# Internal–external factorisation of the coupling coefficients in direct CI

A direct configuration interaction (CI) step forms the product of the Hamiltonian matrix with a coefficient vector from integrals and coupling coefficients. I derive this product for wave functions with at most two electrons in external orbitals, by separating each coupling coefficient into a factor that contains the spin coupling and a factor that contains the external labels.

## 1. Premises

**Orbitals.** The orbitals are real and orthonormal. I split them into a fixed number of internal orbitals $i,j,k$ and $n\ge2$ external orbitals $a,b,c,d$. The labels $r,s,t,u$ run over both sets, and $\sigma,\tau,\rho$ run over the two spin projections.

**Hamiltonian.** It is spin-free, and I drop the constant nuclear repulsion:

$$\hat H=\sum_{rs}h_{rs}E_{rs}+\tfrac12\sum_{rstu}(rs|tu)\,e_{rs,tu},\tag{1}$$

$$E_{rs}=\sum_\sigma a^\dagger_{r\sigma}a_{s\sigma},\qquad e_{rs,tu}=\sum_{\sigma\tau}a^\dagger_{r\sigma}a^\dagger_{t\tau}a_{u\tau}a_{s\sigma}.$$

In $(rs|tu)$ the orbitals $r,s$ belong to one electron and $t,u$ to the other, so $(rs|tu)=(sr|tu)=(tu|rs)$. The matrix $h$ is symmetric. Two anticommutations give $e_{rs,tu}=e_{tu,rs}$.

**CI space.** The wave function has $N$ electrons, total spin $S$ with projection $M$, and at most two electrons in external orbitals. An internal state is a state without external electrons. I take fixed lists of orthonormal internal spin multiplets with $N$, $N-1$ and $N-2$ electrons. Each has definite orbital occupations and real coefficients fixed by spin coupling. Each multiplet of the last two lists is combined with every external orbital or orbital pair, so I impose neither spatial symmetry nor a selection on external labels. Clebsch–Gordan coefficients have Condon–Shortley phases.

A **coupling coefficient** is a matrix element of $E_{rs}$ or $e_{rs,tu}$ between two normalised configuration state functions (CSFs). For $n\times n$ matrices I write $\langle A,B\rangle=\sum_{ab}A_{ab}B_{ab}$.

## 2. The configuration functions

The CSFs without external electrons are the $N$-electron internal states $|I\rangle$ of spin $S,M$.

For one external electron I take an $(N-1)$-electron multiplet, labelled $U$ or $V$, whose spin $S_U$ can couple with $\tfrac12$ to $S$. I absorb the coupling into a pair of internal kets:

$$|U_\sigma\rangle=\sum_{M_U}\langle S_UM_U,\tfrac12\sigma|SM\rangle\,|U;M_U\rangle,\qquad |Ua\rangle=\sum_\sigma a^\dagger_{a\sigma}|U_\sigma\rangle.\tag{2}$$

For two external electrons I first couple their spins to $s_P=0$ or $1$, and then couple this pair to an $(N-2)$-electron multiplet of spin $S_P$. The label $P$ (or $Q$) names the multiplet together with the pair spin:

$$|P_{\sigma\tau}\rangle=\sum_{M_P\mu}\langle S_PM_P,s_P\mu|SM\rangle\langle\tfrac12\sigma,\tfrac12\tau|s_P\mu\rangle\,|P;M_P\rangle,\tag{3}$$

$$|Pab\rangle=\frac1{\sqrt2}\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}|P_{\sigma\tau}\rangle.\tag{4}$$

The multiplets are orthonormal and the Clebsch–Gordan coefficients form orthogonal matrices. Hence

$$\sum_\sigma\langle U_\sigma|V_\sigma\rangle=\delta_{UV},\qquad\sum_{\sigma\tau}\langle P_{\sigma\tau}|Q_{\sigma\tau}\rangle=\delta_{PQ}.\tag{5}$$

I set $p=+1$ for a singlet pair and $p=-1$ for a triplet pair, and write $q$ for the same sign of $Q$. The singlet spin function is antisymmetric and the triplet functions are symmetric, so

$$|P_{\tau\sigma}\rangle=-p\,|P_{\sigma\tau}\rangle.\tag{6}$$

Exchanging the two creators in (4) gives a second minus sign, and therefore $|Pba\rangle=p|Pab\rangle$. The part of a coefficient matrix with the opposite symmetry drops out of a sum over $a,b$. I can thus write the wave function as $\Psi=\Psi_0+\Psi_1+\Psi_2$ with

$$\Psi_0=\sum_Iz_I|I\rangle,\quad\Psi_1=\sum_{Ua}v^U_a|Ua\rangle,\quad\Psi_2=\sum_{Pab}C^P_{ab}|Pab\rangle,\quad(C^P)^\top=p\,C^P.\tag{7}$$

The sum over $a,b$ is unrestricted and all coefficients are real. The antisymmetric states of two external electrons are spanned by symmetric orbital functions times the singlet and antisymmetric orbital functions times the triplet, so (7) covers the whole CI space. For the bra I use a second function $\Phi$ of the same form, with coefficients $x_I$, $y^U_a$ and $X^P_{ab}$.

## 3. Removing the external electrons

An external annihilator gives zero on an internal state. It commutes with an even product of internal fermion operators and anticommutes with an odd one. For internal states $\phi,\chi$ and such a product $O$, I move the annihilator to the right and obtain

$$\langle\phi|a_{d\rho}\,O\,a^\dagger_{b\tau}|\chi\rangle=\pm\delta_{db}\delta_{\rho\tau}\langle\phi|O|\chi\rangle,\tag{8}$$

with the upper sign for even $O$. The same move applied to $\Psi_1$ gives

$$a_{b\sigma}\Psi_1=\sum_Vv^V_b|V_\sigma\rangle.\tag{9}$$

In $\Psi_2$ the annihilator can meet either creator, and meeting the second costs a sign. After renaming the summation labels,

$$a_{b\sigma}\Psi_2=\frac1{\sqrt2}\sum_{Qd\rho}a^\dagger_{d\rho}\Big(C^Q_{bd}|Q_{\sigma\rho}\rangle-C^Q_{db}|Q_{\rho\sigma}\rangle\Big).$$

By (6) and (7) the second term, with its minus sign, is $q^2=1$ times the first. The two contractions therefore merge into one:

$$a_{b\sigma}\Psi_2=\sqrt2\sum_{Qd\rho}C^Q_{bd}\,a^\dagger_{d\rho}|Q_{\sigma\rho}\rangle.\tag{10}$$

A second annihilator removes the remaining external electron:

$$a_{d\tau}a_{b\sigma}\Psi_2=\sqrt2\sum_QC^Q_{bd}|Q_{\sigma\tau}\rangle.\tag{11}$$

In (9) and (11) the external orbital labels stand on the coefficients and the spin labels stand on the internal kets. The adjoints of (9) to (11) hold for $\Phi$.

Next let $O$ be an internal operator that conserves the electron number. I define

$$O_{II'}=\langle I|O|I'\rangle,\quad O_{UV}=\sum_\sigma\langle U_\sigma|O|V_\sigma\rangle,\quad O_{PQ}=\sum_{\sigma\tau}\langle P_{\sigma\tau}|O|Q_{\sigma\tau}\rangle.$$

The part of $\langle\Phi|O|\Psi\rangle$ with one external electron follows from (8). For the pairs I insert $\tfrac12\sum_{ab\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{b\tau}a_{a\sigma}$, which counts external pairs and so equals one on $\Psi_2$. I move its two creators to the left of $O$ and use (11) on both sides. The factors $\tfrac12$, $\sqrt2$ and $\sqrt2$ cancel:

$$\langle\Phi|O|\Psi\rangle=\sum_{II'}O_{II'}\,x_Iz_{I'}+\sum_{UV}O_{UV}\,y^U\!\cdot v^V+\sum_{PQ}O_{PQ}\,\langle X^P,C^Q\rangle.\tag{12}$$

The sum over $\sigma,\tau$ in $O_{PQ}$ contains the overlap of the two pair spin functions, so $O_{PQ}=0$ for $p\ne q$. With $O=1$ and (5), the scalar product is

$$\langle\Phi|\Psi\rangle=\sum_Ix_Iz_I+\sum_Uy^U\!\cdot v^U+\sum_P\langle X^P,C^P\rangle.\tag{13}$$

## 4. Sorting the Hamiltonian

I write $\hat H^{(\mu\nu)}$ for the part of (1) with $\mu$ external creators and $\nu$ external annihilators. The part $\hat H^{(00)}$ is (1) restricted to internal labels, and $\hat H^{(\nu\mu)}$ is the adjoint of $\hat H^{(\mu\nu)}$. Two index patterns related by $e_{rs,tu}=e_{tu,rs}$ contribute equally, which cancels the factor $\tfrac12$ wherever they are distinct. With sums over all orbital labels,

$$\begin{aligned}
\hat H^{(10)}&=\sum h_{ai}E_{ai}+\sum(ai|jk)\,e_{ai,jk},\\
\hat H^{(11)}&=\sum h_{ab}E_{ab}+\sum(ab|ij)\,e_{ab,ij}+\sum(ai|jb)\,e_{ai,jb},\\
\hat H^{(20)}&=\tfrac12\sum(ai|bj)\,e_{ai,bj},\\
\hat H^{(21)}&=\sum(ai|bc)\,e_{ai,bc},\\
\hat H^{(22)}&=\tfrac12\sum(ac|bd)\,e_{ac,bd}.
\end{aligned}\tag{14}$$

These five lines use 2, 4, 1, 2 and 1 of the two-electron index patterns. The three distinct adjoints add 2, 1 and 2, and $\hat H^{(00)}$ adds 1, which accounts for all $2^4$ patterns.

The part $\hat H^{(\mu\nu)}$ needs at least $\nu$ external electrons in the ket and changes their number by $\mu-\nu$. Within the CI space, $\hat H^{(22)}$, $\hat H^{(21)}$ and $\hat H^{(20)}$ therefore have one block each, and $\hat H^{(11)}$ and $\hat H^{(10)}$ have two each.

## 5. The seven blocks

In this section bra and ket each contain one internal label, and I omit that label on the coefficients. I order every operator with external creators on the left, internal operators in the middle and external annihilators on the right. In each result the internal factor stands before the multiplication sign.

**Four external labels.** The operator $e_{ac,bd}=\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{d\tau}a_{c\sigma}$ has no internal part. Equation (11) on both sides leaves the overlap (5):

$$\langle\Phi_2|e_{ac,bd}|\Psi_2\rangle=\delta_{PQ}\times2X_{ab}C_{cd}.\tag{15}$$

**Three external labels.** One anticommutation gives $e_{ai,bc}=-\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{i\sigma}a_{c\tau}$. I use (11) on the bra and (9) on the ket:

$$\langle\Phi_2|e_{ai,bc}|\Psi_1\rangle=\lambda^{PV}_i\times\sqrt2X_{ab}v_c,\qquad\lambda^{PV}_i=-\sum_{\sigma\tau}\langle P_{\sigma\tau}|a_{i\sigma}|V_\tau\rangle.\tag{16}$$

**Two external creators.** The operator $e_{ai,bj}=\sum_{\sigma\tau}a^\dagger_{a\sigma}a^\dagger_{b\tau}a_{j\tau}a_{i\sigma}$ is already ordered, and (11) on the bra gives

$$\langle\Phi_2|e_{ai,bj}|I\rangle=\gamma^{PI}_{ij}\times\sqrt2X_{ab},\qquad\gamma^{PI}_{ij}=\sum_{\sigma\tau}\langle P_{\sigma\tau}|a_{j\tau}a_{i\sigma}|I\rangle.\tag{17}$$

Exchanging the two annihilators and using (6) shows that $\gamma^{PI}_{ji}=p\,\gamma^{PI}_{ij}$.

**One external creator and one external annihilator.** The ordered forms are

$$e_{ab,ij}=\sum_\sigma a^\dagger_{a\sigma}E_{ij}\,a_{b\sigma},\qquad e_{ai,jb}=-\sum_{\sigma\tau}a^\dagger_{a\sigma}\big(a^\dagger_{j\tau}a_{i\sigma}\big)a_{b\tau}.$$

Between pair functions I apply (10) on both sides. One external electron remains in the bra and one in the ket, and (8) makes their orbitals and spins equal. For an even internal operator $O$ this gives

$$\langle\Phi_2|a^\dagger_{a\sigma}O\,a_{b\tau}|\Psi_2\rangle=2\sum_dX_{ad}C_{bd}\sum_\rho\langle P_{\sigma\rho}|O|Q_{\tau\rho}\rangle.$$

The orbital sum is $(XC^\top)_{ab}$, and it does not involve the spin labels. I insert the three middle operators and define

$$\alpha^{PQ}_{ij}=\sum_{\sigma\rho}\langle P_{\sigma\rho}|E_{ij}|Q_{\sigma\rho}\rangle,\qquad\beta^{PQ}_{ij}=-\sum_{\sigma\tau\rho}\langle P_{\sigma\rho}|a^\dagger_{j\tau}a_{i\sigma}|Q_{\tau\rho}\rangle.\tag{18}$$

The three matrix elements then share one external factor:

$$\langle\Phi_2|\{E_{ab},\,e_{ab,ij},\,e_{ai,jb}\}|\Psi_2\rangle=\{\delta_{PQ},\,\alpha^{PQ}_{ij},\,\beta^{PQ}_{ij}\}\times2(XC^\top)_{ab}.\tag{19}$$

Between functions with one external electron, (9) on both sides gives

$$\langle\Phi_1|\{E_{ab},\,e_{ab,ij},\,e_{ai,jb}\}|\Psi_1\rangle=\{\delta_{UV},\,\alpha^{UV}_{ij},\,\beta^{UV}_{ij}\}\times y_av_b.\tag{20}$$

Here $\alpha^{UV}_{ij}$ and $\beta^{UV}_{ij}$ are given by (18) with $U,V$ in place of $P,Q$ and with the label $\rho$ removed.

**One external label.** The operators are $E_{ai}=\sum_\sigma a^\dagger_{a\sigma}a_{i\sigma}$ and $e_{ai,jk}=\sum_\sigma a^\dagger_{a\sigma}E_{jk}a_{i\sigma}$. With an internal ket, (9) on the bra gives

$$\langle\Phi_1|\{E_{ai},\,e_{ai,jk}\}|I\rangle=\{\lambda^{UI}_i,\,\lambda^{UI}_{ijk}\}\times y_a,\qquad\lambda^{UI}_i=\sum_\sigma\langle U_\sigma|a_{i\sigma}|I\rangle.\tag{21}$$

With a pair function as bra I use (10) and then (8). The middle operator is odd, so (8) supplies the minus sign that is already contained in $\lambda^{PV}_i$:

$$\langle\Phi_2|\{E_{ai},\,e_{ai,jk}\}|\Psi_1\rangle=\{\lambda^{PV}_i,\,\lambda^{PV}_{ijk}\}\times\sqrt2(Xv)_a.\tag{22}$$

In both cases $\lambda_{ijk}$ is $\lambda_i$ with $a_{i\sigma}$ replaced by $E_{jk}a_{i\sigma}$.

## 6. The external numbers

To obtain coupling coefficients I now choose bra and ket to be single normalised CSFs. By (13), a CSF with one external electron has a unit vector $\mathbf 1_a$ as its coefficient vector. A pair CSF has the coefficient matrix

$$D^{ab}_p=\frac{\mathbf 1_a\mathbf 1_b^\top+p\,\mathbf 1_b\mathbf 1_a^\top}{\sqrt{2(1+\delta_{ab})}},\tag{23}$$

with $a\ge b$ for singlet pairs and $a>b$ for triplet pairs. These matrices are orthonormal under $\langle\cdot,\cdot\rangle$, so the external factors in (12) are 0 or 1. The same is true of $y_av_b$ and $y_a$ in (20) and (21).

Each row of (23) has at most one nonzero element. That element is $\pm1/\sqrt2$ if the two orbitals differ and 1 if they coincide. The sums in $(Xv)_a$ and $(XC^\top)_{ab}$ therefore have at most one nonzero term. The external factors in (16), (17) and (22) are then $0$, $\pm1$ or $\sqrt2$, and those in (15) and (19) are $0$, $\pm1$, $\pm\sqrt2$ or $2$. The remaining blocks are transposes of these.

**First result.** Under the premises of section 1, every coupling coefficient is one internal factor times one of the numbers $0,\pm1,\pm\sqrt2,2$. The internal factor depends on the internal states and internal orbital labels. The external number is fixed by the type of operator, by $p$ and $q$, and by the coincidences and order of the external labels.

## 7. The product of the Hamiltonian with a vector

I collect the integrals into matrices over the external labels:

$$J^{ij}_{ab}=(ab|ij),\quad K^{ij}_{ab}=(ai|bj),\quad K(C)_{ab}=\sum_{cd}(ac|bd)C_{cd},\quad L^i(v)_{ab}=\sum_c(ai|bc)v_c.\tag{24}$$

The symmetry of the integrals gives $(K^{ij})^\top=K^{ji}$ and $K(C)^\top=K(C^\top)$. With $h^{\rm ext}$ for the external block of $h$, I define

$$F^{AB}=\delta_{AB}h^{\rm ext}+\sum_{ij}\big(\alpha^{AB}_{ij}J^{ij}+\beta^{AB}_{ij}K^{ij}\big),\qquad w^{AB}_a=\sum_ih_{ai}\lambda^{AB}_i+\sum_{ijk}(ai|jk)\lambda^{AB}_{ijk}.\tag{25}$$

The label pair $AB$ is $PQ$ or $UV$ in the matrix $F$, and $UI$ or $PV$ in the vector $w$. I write $H_{AB}$ for the internal factors of $\hat H^{(00)}$ in (12).

Now I multiply each block of section 5 by its integrals from (14) and sum over orbital labels. For a pair bra the contributions are as follows.

- $\hat H^{(22)}$ gives $\delta_{PQ}\langle X^P,K(C^Q)\rangle$, because its factor $\tfrac12$ cancels the 2 in (15).
- $\hat H^{(11)}$ gives $2\sum_{abd}F^{PQ}_{ab}X^P_{ad}C^Q_{bd}=2\langle X^P,F^{PQ}C^Q\rangle$.
- $\hat H^{(00)}$ gives $H_{PQ}\langle X^P,C^Q\rangle$.
- $\hat H^{(21)}$ gives $\sqrt2\sum_i\lambda^{PV}_i\langle X^P,L^i(v^V)\rangle$.
- $\hat H^{(10)}$ gives $\sqrt2\langle X^P,w^{PV}(v^V)^\top\rangle$.
- $\hat H^{(20)}$ gives $2^{-1/2}z_I\sum_{ij}\gamma^{PI}_{ij}\langle X^P,K^{ij}\rangle$.

Let $g_I$, $g^U$ and $G^P$ be the coefficients, in the form (7), of the projection of $\hat H\Psi$ on the CI space. By (13), the contributions above add up to $\sum_P\langle X^P,G^P\rangle$. The matrix $X^P$ is arbitrary apart from its symmetry $p$. Thus a term $\langle X^P,A\rangle$ contributes $\tfrac12(A+pA^\top)$ to $G^P$.

Three terms already have this symmetry. The first is $K(C^P)$, since $K(C^P)^\top=K(pC^P)$. The second is $H_{PQ}C^Q$, since $H_{PQ}$ vanishes for $p\ne q$. The third is $\sum_{ij}\gamma^{PI}_{ij}K^{ij}$, since $\gamma^{PI}_{ji}=p\gamma^{PI}_{ij}$. The other three add up to $2\langle X^P,Y^P\rangle$ with

$$Y^P=\sum_QF^{PQ}C^Q+\frac1{\sqrt2}\sum_V\Big[w^{PV}(v^V)^\top+\sum_i\lambda^{PV}_iL^i(v^V)\Big].\tag{26}$$

**Second result.** The pair part of the product is

$$\boxed{G^P=K(C^P)+Y^P+p\,(Y^P)^\top+\sum_QH_{PQ}C^Q+\frac1{\sqrt2}\sum_{Iij}z_I\,\gamma^{PI}_{ij}K^{ij}}\tag{27}$$

The four-external term is $K(C^P)$, which is diagonal in $P$ and needs no stored coupling coefficient. The two-external terms between pairs are the symmetrised sums of $(\alpha^{PQ}_{ij}J^{ij}+\beta^{PQ}_{ij}K^{ij})C^Q$, together with $h^{\rm ext}C^P+C^Ph^{\rm ext}$.

For the other two parts I use (12), (20) and (21), and I read the blocks (16), (17), (21) and (22) with bra and ket exchanged. The coefficients of $y^U_c$ and $x_I$ are

$$g^U_c=\sum_Iw^{UI}_cz_I+\sum_V\big(H_{UV}v^V+F^{UV}v^V\big)_c+\sqrt2\sum_{Pa}\Big[w^{PU}_aC^P_{ac}+\sum_{ib}\lambda^{PU}_i(ai|bc)C^P_{ab}\Big],\tag{28}$$

$$g_I=\sum_{I'}H_{II'}z_{I'}+\sum_Uw^{UI}\!\cdot v^U+\frac1{\sqrt2}\sum_{Pij}\gamma^{PI}_{ij}\langle K^{ij},C^P\rangle.\tag{29}$$

## 8. The formula list

I call the table of internal factors, with their labels, the formula list. It holds $\alpha$, $\beta$, $\gamma$, $\lambda$ and the factors (12) of the purely internal $E$ and $e$ operators. Each is a matrix element of internal fermion operators between the kets $|I\rangle$, (2) and (3), and so is fixed by occupations and spin coupling.

**Third result.** For fixed lists of internal states, neither the entries of the formula list nor their number depends on the size of the orbital basis. In (27) to (29), $n$ enters through the dimensions of the integral and coefficient arrays.

Four properties of the pair entries follow from (18).

1. **Occupations.** An entry $\beta^{PQ}_{ij}$ vanishes unless removing an electron from orbital $j$ of $P$ and one from orbital $i$ of $Q$ leaves the same occupation pattern. The same holds for $\alpha^{PQ}_{ij}$ with $i$ and $j$ exchanged.
2. **Closed orbitals.** If orbital $k$ is doubly occupied in every internal state, $a^\dagger_{k\tau}a_{k\sigma}$ acts as $\delta_{\sigma\tau}$. Then $\alpha^{PQ}_{kk}=2\delta_{PQ}$ and $\beta^{PQ}_{kk}=-\delta_{PQ}$, and entries that pair $k$ with another orbital vanish by the first property. Such an orbital adds $2J^{kk}-K^{kk}$ to $h^{\rm ext}$ and needs no $\alpha$ or $\beta$ entry.
3. **Unequal pair spins.** For $p\ne q$ the factors $\delta_{PQ}$, $H_{PQ}$ and $\alpha^{PQ}_{ij}$ vanish. The block between singlet and triplet pairs is then carried by the terms $\beta^{PQ}_{ij}K^{ij}$.
4. **Two singlet pairs.** Here $|P_{\sigma\rho}\rangle=\epsilon_{\sigma\rho}|P;M\rangle/\sqrt2$, with $\epsilon$ antisymmetric and $\epsilon_{\uparrow\downarrow}=1$. Since $\sum_\rho\epsilon_{\sigma\rho}\epsilon_{\tau\rho}=\delta_{\sigma\tau}$, I find $\beta^{PQ}_{ij}=-\tfrac12\alpha^{PQ}_{ji}$.

I can also count the coupling coefficients that one entry $\beta^{PQ}_{ij}$ represents. A nonzero external number in (19) corresponds to one triple $(a,b,d)$, where the orbitals $a,d$ fix the bra CSF and $b,d$ fix the ket CSF. A triplet pair needs two different orbitals. For each of the $n$ values of $d$ there are therefore $n_p$ values of $a$ and $n_q$ values of $b$, and the count is

$$n\,n_p\,n_q,\qquad n_{+}=n,\quad n_{-}=n-1.\tag{30}$$

## 9. Illustration: N₂ with a CAS(6,6) reference in cc-pVQZ

I take the singlet state of N₂ with 14 electrons. The cc-pVQZ basis, with spherical shells 5s4p3d2f1g on each atom, gives 110 orbitals. I keep $1\sigma_g$, $1\sigma_u$, $2\sigma_g$ and $2\sigma_u$ doubly occupied in every configuration. The complete active space (CAS) has six electrons in the six orbitals $3\sigma_g$, $1\pi_u$, $1\pi_g$ and $3\sigma_u$. This leaves $n$ = 100 external orbitals, and I include all CSFs with at most two electrons in them.

**Dimension.** By Weyl's formula, the number of multiplets of spin $S'$ for $N'$ electrons in $m$ orbitals is

$$W(N',S')=\frac{2S'+1}{m+1}\binom{m+1}{N'/2-S'}\binom{m+1}{N'/2+S'+1}.$$

A total singlet requires $S_U=\tfrac12$ and $S_P=s_P$. With $m=6$ there are $W(6,0)$ = 175 states $I$ and $W(5,\tfrac12)$ = 210 states $U$. The pair labels number $W(4,0)$ = 105 for singlet pairs and $W(4,1)$ = 105 for triplet pairs. The CI dimension is

$$W(6,0)+n\,W(5,\tfrac12)+\tfrac12n(n+1)\,W(4,0)+\tfrac12n(n-1)\,W(4,1),$$

which comes to 1.07 × 10⁶ CSFs.

**One entry.** I choose the active occupation $3\sigma_g^2\,1\pi_{ux}^1\,1\pi_{uy}^1$ and call the two open orbitals 1 and 2. Coupling the spins in $a^\dagger_{1\sigma}a^\dagger_{2\tau}$ gives the internal states $|0,0\rangle$ and $|1,M_Q\rangle$. Let $P$ be the singlet with a singlet pair and $Q$ the triplet with a triplet pair. Equation (3) gives

$$|P_{\uparrow\downarrow}\rangle=-|P_{\downarrow\uparrow}\rangle=\frac{|0,0\rangle}{\sqrt2},\quad|Q_{\uparrow\uparrow}\rangle=\frac{|1,-1\rangle}{\sqrt3},\quad|Q_{\downarrow\downarrow}\rangle=\frac{|1,1\rangle}{\sqrt3},\quad|Q_{\uparrow\downarrow}\rangle=|Q_{\downarrow\uparrow}\rangle=-\frac{|1,0\rangle}{\sqrt6}.$$

The terms of (18) with $\sigma=\uparrow$ and $\rho=\downarrow$ contain $\langle0,0|a^\dagger_{1\uparrow}a_{1\uparrow}|1,0\rangle=\tfrac12$ and $\langle0,0|a^\dagger_{1\downarrow}a_{1\uparrow}|1,1\rangle=-1/\sqrt2$. The terms with both spins reversed contribute the same amount, so

$$\beta^{PQ}_{11}=-\frac2{\sqrt2}\Big(-\frac1{2\sqrt6}-\frac1{\sqrt6}\Big)=\frac{\sqrt3}2.$$

Exchanging orbitals 1 and 2 preserves the internal singlet and reverses the sign of the triplet, so $\beta^{PQ}_{22}=-\sqrt3/2$. Equal occupations require $i=j$, and the doubly occupied orbitals contribute $-\delta_{PQ}=0$. The whole block between the two labels is thus described by

$$F^{PQ}=\frac{\sqrt3}2\big(K^{11}-K^{22}\big).$$

By (30), the entry $\beta^{PQ}_{11}$ represents 990000 coefficients of the operators $e_{a1,1b}$. Their magnitude is 0.866 when the singlet pair occupies two different orbitals. For the bra $D^{aa}_+$ and the ket $D^{ba}_-$ with $b>a$, the external number is $\sqrt2$ and the coefficient is 1.22.

**Length of the pair list.** I count the entries with active $i,j$ that the occupation property allows, which bounds the number of nonzero entries from above. A pattern of four active electrons with 0, 2 or 4 open shells carries 1, 1 or 2 singlets and 0, 1 or 3 triplets. For each three-electron pattern $R$, let $k_+$ and $k_-$ count the choices of a singlet or triplet label, together with one of its orbitals, that leave $R$ when an electron is removed from that orbital.

- There are 20 patterns with three open shells. Adding an electron to one of the three open orbitals gives two open shells, and adding it to one of the three empty orbitals gives four. Hence $k_+$ = 9 and $k_-$ = 12.
- There are 30 patterns with one closed and one open shell. Filling the open orbital leaves no open shell, and each of the four empty orbitals gives two. Hence $k_+$ = 5 and $k_-$ = 4.

Bra and ket choose independently for each $R$, with equal pair spins in the case of $\alpha$. There are therefore $\sum_R(k_+^2+k_-^2)$ entries $\alpha$ and $\sum_R(k_++k_-)^2$ entries $\beta$. By (30), the latter represent $n\sum_R[k_+n+k_-(n-1)]^2$ coupling coefficients. To display the dependence on the basis, I evaluate the same counts with the cc-pV5Z shells 6s5p4d3f2g1h.

| Quantity | cc-pVQZ | cc-pV5Z |
|---|---|---|
| External orbitals | 100 | 172 |
| CSFs | 1.07 × 10⁶ | 3.14 × 10⁶ |
| Pair entries $\alpha$ | 5730 | 5730 |
| Pair entries $\beta$ | 11250 | 11250 |
| Coefficients represented by the $\beta$ entries | 1.11 × 10¹⁰ | 5.69 × 10¹⁰ |

In cc-pVQZ one entry $\beta$ stands on average for 9.89 × 10⁵ coupling coefficients. The step to cc-pV5Z multiplies the number of these coefficients by 5.11 and leaves the formula list unchanged.

The number of pair entries $\beta$ stays at 11250 for every $n$, while the coupling coefficients they represent grow as $n^3$ and the CSFs as $n^2$ at large $n$. The figure shows these three counts on logarithmic axes for the singlet state with the CAS(6,6) reference held fixed. The vertical lines mark cc-pVQZ at $n$ = 100 and cc-pV5Z at $n$ = 172.

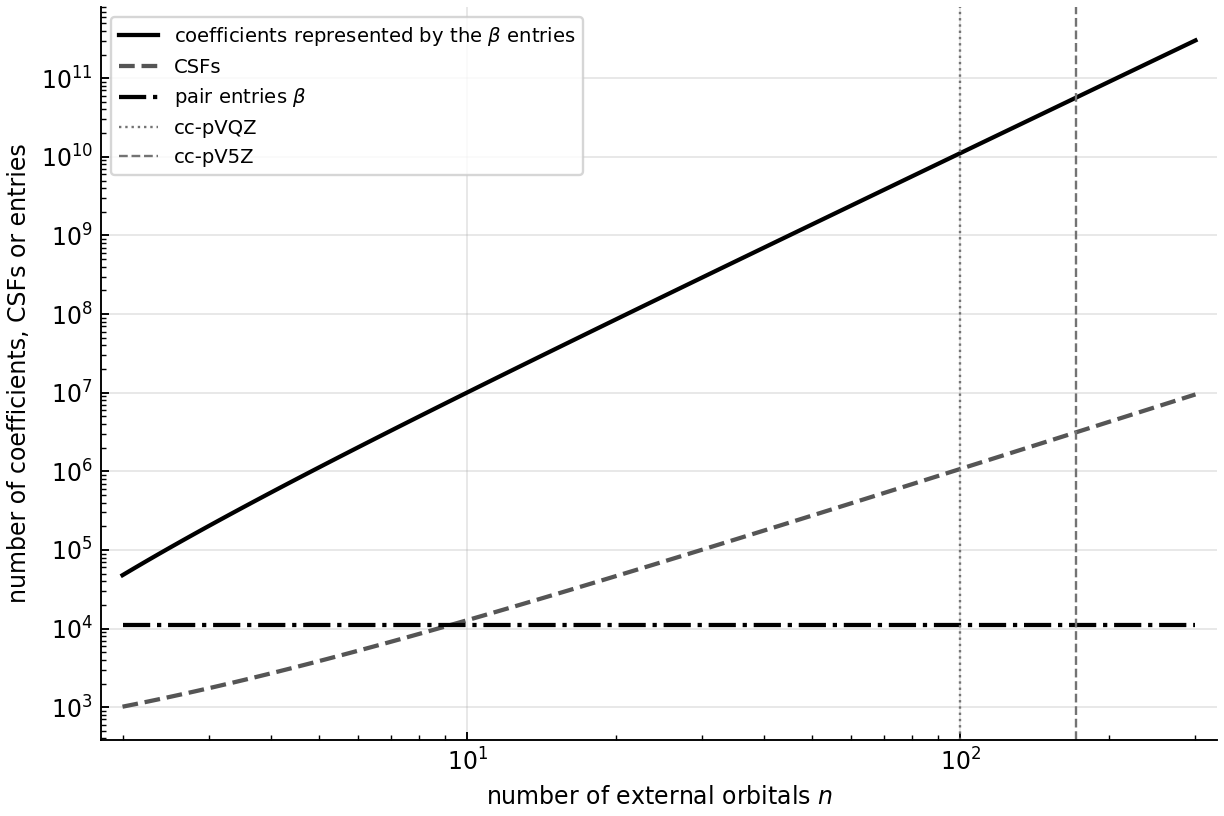

